\section*{Ordering spinodal of a carbon--vacancy sublattice from diffuse intensities}

\subsection*{Model and conventions}

In a model carbide TiC$_x$, carbon atoms and vacancies share the sites of an fcc sublattice with cubic lattice parameter $a$. The occupation $n_i$ is 1 for carbon and 0 for a vacancy, and $c=x$ is its mean in the disordered state. In the mean-field approximation the energy is
\begin{equation}
H=\frac12\sum_{i,j}V_{ij}c_ic_j ,\qquad c_i=\langle n_i\rangle ,\qquad V_{ii}=0 .
\label{eq:H}
\end{equation}
The sum runs over ordered pairs. The interaction is $V_1$ between first neighbours, $V_2$ between second neighbours and zero beyond. Both are taken as independent of temperature and composition, and a positive value means repulsion between carbon atoms. Wave vectors are $\mathbf k=(2\pi/a)(h_1,h_2,h_3)$, and $V(\mathbf k)=\sum_{\mathbf R}V(\mathbf R)e^{-i\mathbf k\cdot\mathbf R}$.

The diffuse intensity in Laue units, freed of displacement scattering, is
\begin{equation}
\alpha(\mathbf k)=\frac{1}{c(1-c)}\sum_{\mathbf R}\left(\langle n_{\mathbf 0}n_{\mathbf R}\rangle-c^2\right)e^{-i\mathbf k\cdot\mathbf R}.
\label{eq:alpha}
\end{equation}

\subsection*{Statements}

\textbf{1. Special points.} At the points $X=(1,0,0)$, $W=(1,\frac12,0)$ and $L=(\frac12,\frac12,\frac12)$,
\begin{equation}
V_X=-4V_1+6V_2,\qquad V_W=-4V_1+2V_2,\qquad V_L=-6V_2 .
\label{eq:special}
\end{equation}
For $V_1>0$ the lowest value of $V(\mathbf k)$ is $V_X$ if $V_2/V_1\le0$, $V_W$ if $0\le V_2/V_1\le\frac12$, and $V_L$ if $V_2/V_1\ge\frac12$.

\textbf{2. Ordering spinodal.} On cooling, the disordered state loses local stability at
\begin{equation}
k_BT_0=-c(1-c)V(\mathbf k_0),
\label{eq:T0}
\end{equation}
where $\mathbf k_0$ minimises $V(\mathbf k)$.

\textbf{3. Intensity.} For $T>T_0$ and $\mathbf k\ne\mathbf 0$,
\begin{equation}
u(\mathbf k)\equiv\frac1{\alpha(\mathbf k)}-1=\frac{V(\mathbf k)}{\Lambda},\qquad \Lambda=\frac{k_BT}{c(1-c)} .
\label{eq:u}
\end{equation}

\textbf{4. Inversion.} Let $\alpha_L,\alpha_X,\alpha_W$ have independent standard errors $\sigma_j$. To first order, $u_j$ has the error $s_j=\sigma_j/\alpha_j^2$. With
\begin{equation}
m=2u_L+3u_X-3u_W,\qquad N=4s_L^2+9s_X^2+9s_W^2 ,
\label{eq:m}
\end{equation}
the weighted least-squares values are
\begin{equation}
\hat u_L=u_L-\frac{2s_L^2m}{N},\quad
\hat u_X=u_X-\frac{3s_X^2m}{N},\quad
\hat u_W=u_W+\frac{3s_W^2m}{N},
\label{eq:fit}
\end{equation}
and the interactions follow as
\begin{equation}
V_1=-\frac{\Lambda}{4}(\hat u_L+\hat u_X),\qquad V_2=-\frac{\Lambda}{6}\hat u_L .
\label{eq:V}
\end{equation}

\subsection*{Problem}

The following readings are made for this exercise and rounded as data are. A sample with $c=0.60\pm0.01$ is held in the disordered state at $T=1300\pm10$ K. Its intensities are

\begin{center}
\begin{tabular}{lccc}
Point & $L$ & $X$ & $W$\\
\hline
$\alpha_j$ & 2.80 & 0.91 & 1.44\\
$\sigma_j$ & 0.08 & 0.03 & 0.04
\end{tabular}
\end{center}

The errors are standard errors, include the rounding and are independent. Find $V_1$, $V_2$, the ordering wave vector and $T_0$, each number with its standard error.

\subsection*{Solution}

Equations (\ref{eq:u})--(\ref{eq:fit}) give

\begin{center}
\begin{tabular}{lccc}
Point & $L$ & $X$ & $W$\\
\hline
$u_j$ & $-0.643$ & $0.0989$ & $-0.306$\\
$s_j$ & $0.010$ & $0.036$ & $0.019$\\
$\hat u_j$ & $-0.642$ & $0.117$ & $-0.311$\\
$1/(1+\hat u_j)$ & $2.79$ & $0.895$ & $1.45$
\end{tabular}
\end{center}

Two interactions describe three intensities, so one test remains. The combination $m$ vanishes for error-free data of the model. Here $|m|/\sqrt N=0.58$, so $m$ is smaller than its standard error and the readings are compatible with two shells.

With $\Lambda=467$ meV, equation (\ref{eq:V}) yields
\begin{equation}
V_1=61.2\pm2.2\ \text{meV},\qquad
V_2=49.9\pm1.0\ \text{meV}.
\end{equation}
Their errors have the correlation coefficient $0.40$. The ratio is
\begin{equation}
V_2/V_1=0.82\pm0.03.
\end{equation}

The ratio lies above $\frac12$ and $V_1$ is positive, so $\mathbf k_0$ is at $L$. The choice between $L$ and $W$ can be put without a quotient: $\hat u_W-\hat u_L=0.331$, with standard error $0.019$. The difference exceeds five standard errors. The ordering wave therefore alternates the carbon content between successive $(111)$ planes of the sublattice, and
\begin{equation}
T_0=-T\hat u_L=834\pm15\ \text{K}.
\end{equation}
At $c=\frac12$ the same interactions give $T_0=3V_2/(2k_B)=869\pm17$ K.

$V_L$ lies below both $V_W$ and $V_X$ at the fitted ratio $V_2/V_1=0.82$, which the vertical line marks in the figure. The three values are plotted in units of $V_1>0$ against $V_2/V_1$. The lowest line belongs to $X$ for negative ratios, to $W$ between 0 and $\frac12$, and to $L$ above $\frac12$.

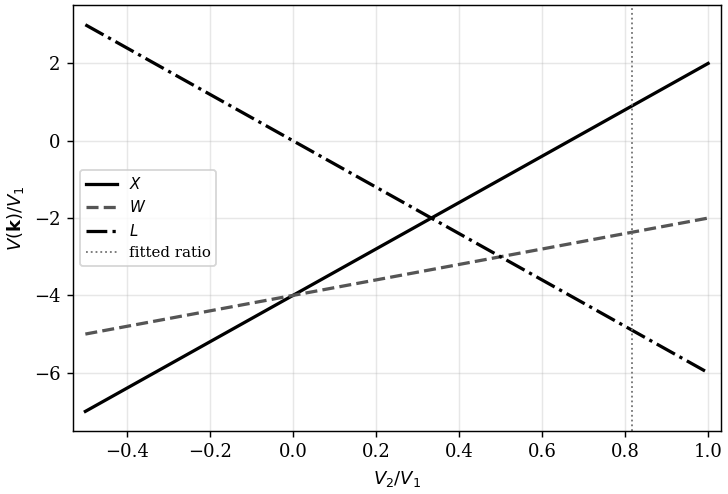

\subsection*{Proof of statement 1}

The twelve first neighbours lie at $(a/2)(\pm1,\pm1,0)$ and permutations, the six second neighbours at $a(\pm1,0,0)$ and permutations. With $x_i=\cos\pi h_i$, $S=x_1+x_2+x_3$ and $Q=x_1^2+x_2^2+x_3^2$, the lattice sum is
\begin{equation}
\begin{aligned}
V(\mathbf k)&=4V_1(x_1x_2+x_2x_3+x_3x_1)+4V_2Q-6V_2\\
&=2V_1S^2+(4V_2-2V_1)Q-6V_2 .
\end{aligned}
\label{eq:SQ}
\end{equation}
Inserting the three points gives (\ref{eq:special}). Now let $V_1>0$.

\emph{Case $V_2\ge V_1/2$.} The coefficients of $S^2$ and $Q$ are not negative, so $V(\mathbf k)\ge-6V_2$. The bound is reached at $x_1=x_2=x_3=0$, which is $L$.

\emph{Case $V_2\le0$.} As a function of one $x_i$ with the others fixed, $V$ has the second derivative $8V_2\le0$. A minimum over the cube $|x_i|\le1$ is therefore found at a corner. There $Q=3$ and $S^2$ is 1 or 9, and $S^2=1$ gives the lower value, $-4V_1+6V_2=V_X$.

\emph{Case $0\le V_2\le V_1/2$.} At fixed $\mathbf k$ and $V_1$, the difference $V(\mathbf k)-V_W$ is linear in $V_2$. At $V_2=0$ it is not negative, because the lowest value there is $-4V_1=V_W$. At $V_2=V_1/2$ it equals $2V_1S^2\ge0$. A linear function that is not negative at both ends of an interval is not negative inside it, so $V_W$ is the lowest value.

\subsection*{Proof of statements 2 and 3}

The mean-field free energy is
\begin{equation}
F=\frac12\sum_{i,j}V_{ij}c_ic_j+k_BT\sum_i\left[c_i\ln c_i+(1-c_i)\ln(1-c_i)\right].
\end{equation}
For $c_i=c+\delta c_i$ with $\sum_i\delta c_i=0$, the linear terms cancel. In Fourier components the second-order term is a sum over waves $\mathbf k\ne\mathbf 0$, each with the stiffness
\begin{equation}
K(\mathbf k)=V(\mathbf k)+\frac{k_BT}{c(1-c)} .
\label{eq:K}
\end{equation}
The state is locally stable while all $K(\mathbf k)$ are positive. On cooling, the first to vanish is the one with the lowest $V(\mathbf k)$, which gives (\ref{eq:T0}). This temperature is positive: the mean of $V(\mathbf k)$ over the Brillouin zone is $V_{ii}=0$, so the minimum of a nonzero interaction is negative.

Add a weak field energy $-\sum_i\varphi_in_i$. Minimising $F-\sum_i\varphi_ic_i$ to first order gives $\delta c_{\mathbf k}=\varphi_{\mathbf k}/K(\mathbf k)$. The static fluctuation theorem of classical statistics states
\begin{equation}
k_BT\,\frac{\partial\langle n_i\rangle}{\partial\varphi_j}=\langle n_in_j\rangle-\langle n_i\rangle\langle n_j\rangle .
\end{equation}
Its Fourier transform with the mean-field response is $c(1-c)\alpha(\mathbf k)=k_BT/K(\mathbf k)$, which is (\ref{eq:u}).

\subsection*{Proof of statement 4 and of the errors}

Eliminating $V_1$ and $V_2$ from (\ref{eq:special}) leaves $2V_L+3V_X-3V_W=0$. Order the components as $(L,X,W)$, and set $\mathbf n=(2,3,-3)^{\mathsf T}$ and $\Sigma=\mathrm{diag}(s_L^2,s_X^2,s_W^2)$. The fit minimises $(\mathbf u-\hat{\mathbf u})^{\mathsf T}\Sigma^{-1}(\mathbf u-\hat{\mathbf u})$ under $\mathbf n^{\mathsf T}\hat{\mathbf u}=0$. A Lagrange multiplier $\lambda$ gives $\hat{\mathbf u}=\mathbf u-\lambda\Sigma\mathbf n$, and the constraint fixes $\lambda=m/N$. This is (\ref{eq:fit}). Solving the first and third relations of (\ref{eq:special}) for the interactions gives (\ref{eq:V}).

With the weights held fixed, $\hat{\mathbf u}$ is linear in $\mathbf u$, and its covariance matrix is
\begin{equation}
C=\Sigma-\frac{\Sigma\mathbf n\mathbf n^{\mathsf T}\Sigma}{N} .
\end{equation}
The elements needed are
\begin{equation}
C_{LL}=s_L^2-\frac{4s_L^4}{N},\quad
C_{XX}=s_X^2-\frac{9s_X^4}{N},\quad
C_{LX}=-\frac{6s_L^2s_X^2}{N}.
\end{equation}
Independent errors of $T$ and $c$ enter the interactions through the common factor $\Lambda$, whose relative variance is
\begin{equation}
\varepsilon^2=\left(\frac{\sigma_T}{T}\right)^2+\left(\frac{(1-2c)\sigma_c}{c(1-c)}\right)^2 .
\end{equation}
Hence, to first order,
\begin{equation}
\begin{aligned}
\sigma^2(V_1)&=\frac{\Lambda^2}{16}(C_{LL}+C_{XX}+2C_{LX})+V_1^2\varepsilon^2,\\
\sigma^2(V_2)&=\frac{\Lambda^2}{36}C_{LL}+V_2^2\varepsilon^2,\\
\mathrm{cov}(V_1,V_2)&=\frac{\Lambda^2}{24}(C_{LL}+C_{LX})+V_1V_2\varepsilon^2 .
\end{aligned}
\end{equation}

In the ratio $V_2/V_1=2\hat u_L/[3(\hat u_L+\hat u_X)]$ the factor $\Lambda$ cancels, and with it the errors of $T$ and $c$:
\begin{equation}
\sigma^2\!\left(\frac{V_2}{V_1}\right)=\frac{4\left(\hat u_X^2C_{LL}+\hat u_L^2C_{XX}-2\hat u_L\hat u_XC_{LX}\right)}{9(\hat u_L+\hat u_X)^4} .
\end{equation}
The constraint gives $\hat u_W-\hat u_L=\hat u_X-\hat u_L/3$, with variance $C_{XX}+C_{LL}/9-2C_{LX}/3$.

For $\mathbf k_0$ at $L$, equations (\ref{eq:T0}) and (\ref{eq:u}) give $T_0=-T\hat u_L$. At the composition of the sample, $c$ drops out and
\begin{equation}
\sigma^2(T_0)=T^2C_{LL}+\hat u_L^2\sigma_T^2 .
\end{equation}
At $c=\frac12$, $T_0$ is proportional to $V_2$ and has the same relative error as $V_2$.

If $\alpha_L$ alone is used, $T_0=T(1-1/\alpha_L)$, and its intensity error is
\begin{equation}
\frac{T\sigma_L}{\alpha_L^2}=(T-T_0)\,\frac{\sigma_L}{\alpha_L} .
\end{equation}
At a fixed relative error of the intensity, this part of the error shrinks in proportion to the distance from the spinodal.

\subsection*{Range of validity}

The inferred $V_1$ and $V_2$ are parameters of the mean-field relation (\ref{eq:u}). Since $n_i^2=n_i$, the zone average of the intensity defined by (\ref{eq:alpha}) is 1. The mean-field intensity breaks this sum rule: $u(\mathbf k)$ has zero zone average, and $1/(1+u)$ is strictly convex for $u>-1$, so by Jensen's inequality its average exceeds 1 for any nonzero interaction. The quoted errors carry the errors of the readings and do not contain this defect of the model.